Student: Here is the problem. A plane wave of wavelength λ = 405 nm, polarised along the lines, falls normally on a photonic grating of period p = 3 µm. The grating is an infinitely wide thin mask with the assumed amplitude transmission t(x) = [1 + cos(2πx/p)]/2, followed by a medium of index 1. Find the Talbot distance zT, after which the pattern repeats, and the pattern at a gap g = 2.4 mm. Can't I just use the paraxial distance zP = 2p²/λ?

Lecturer: Derive the distance first. Let k = 2π/λ and K = 2π/p, with time factor exp(−iωt). The field E, in units of the incident amplitude, equals t(x) at z = 0 and obeys ∂²E/∂x² + ∂²E/∂z² + k²E = 0 behind the mask. Order m therefore travels forward as exp(imKx + ikₘz), with kₘ = √(k² − m²K²).

Student: Then orders up to |m| = 7 can propagate. Don't I need them all?

Lecturer: This mask has t = 1/2 + exp(iKx)/4 + exp(−iKx)/4, so it excites m = 0 and ±1. Adding these three waves gives

E = ½ exp(ikz) [1 + cos(Kx) exp(−iΔz)],

where Δ = k − k₁ = k(1 − cos θ) and sin θ = λ/p, for p > λ. The bracket first recurs at Δz = 2π, so

zT = λ/(1 − cos θ) = λ/[1 − √(1 − λ²/p²)].

Student: But exp(ikz) need not return to 1 there.

Lecturer: Right, the field repeats up to that common phase, which drops out of the intensity:

4|E|² = 3/2 + 2 cos(Δz) cos(Kx) + ½ cos(2Kx).

Student: I still don't see 2p²/λ.

Lecturer: Multiply numerator and denominator of zT by 1 + cos θ and use sin²θ = λ²/p²:

zT = (p²/λ)(1 + cos θ).

For p ≫ λ, cos θ tends to 1 and zT/zP tends to 1. Subtraction gives zP − zT = λ/(1 + cos θ). Now insert the data.

Student: With λ/p = 0.135 I get cos θ = 0.990846 and p²/λ = 22.222 µm. Hence

zT = 22.222 µm × 1.99085 = 44.241 µm,

against zP = 44.444 µm. They differ by 203 nm, or 0.46 percent. Why should I care?

Lecturer: Because the difference accumulates with each repeat. Your gap has g/zP = 54.0, so the paraxial formula predicts a self-image. However,

g/zT = 2400 µm / 44.241 µm = 54.248.

Student: Almost a quarter of a repeat beyond a self-image. So the term of period p has amplitude 2 cos(2πg/zT) = 0.021 instead of 2.

Lecturer: And the term of period p/2 keeps its amplitude 1/2, so it dominates: at this gap the fringes have a spacing of 1.5 µm. The nearest self-image lies at 54 zT = 2389.0 µm, which is 11.0 µm closer to the mask.

The plot below shows the intensity |E|² across two periods at your gap g = 2.4 mm, for λ = 405 nm and p = 3 µm, calculated once with zT and once with zP. The paraxial distance predicts the self-image t(x)², with fringes 3 µm apart that run from 0 to 1. The exact pattern has twice as many fringes, and its intensity varies only between about 1/4 and 1/2.

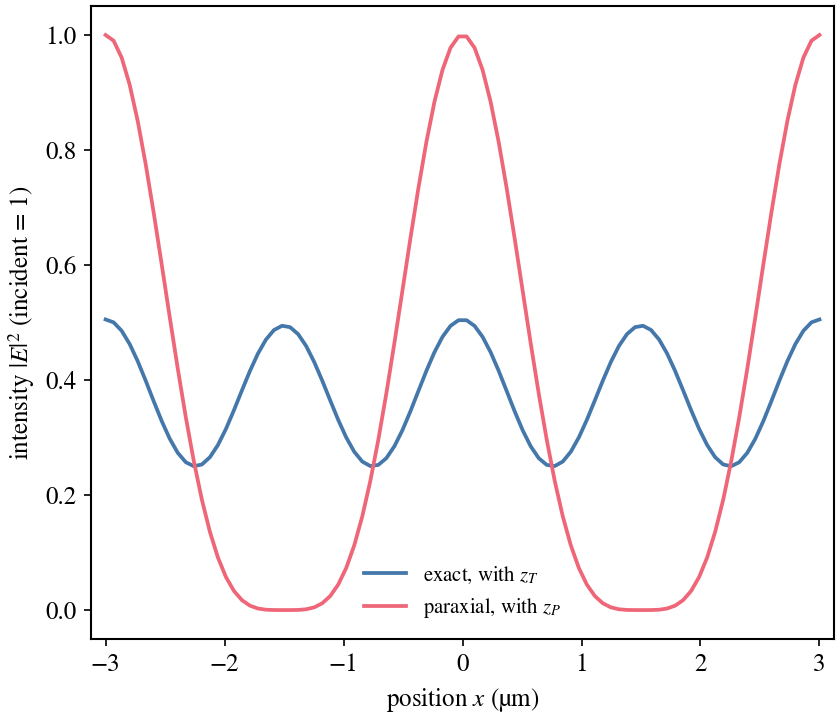

Student: Would zT also restore the field of a mask with second orders?

Lecturer: Over zT they lag the zeroth order by (k − k₂)zT/(2π) = 4.057 cycles. That is not a whole number, so that field would not be restored. The distance zT = 44.24 µm is the repeat distance of the zeroth and first orders.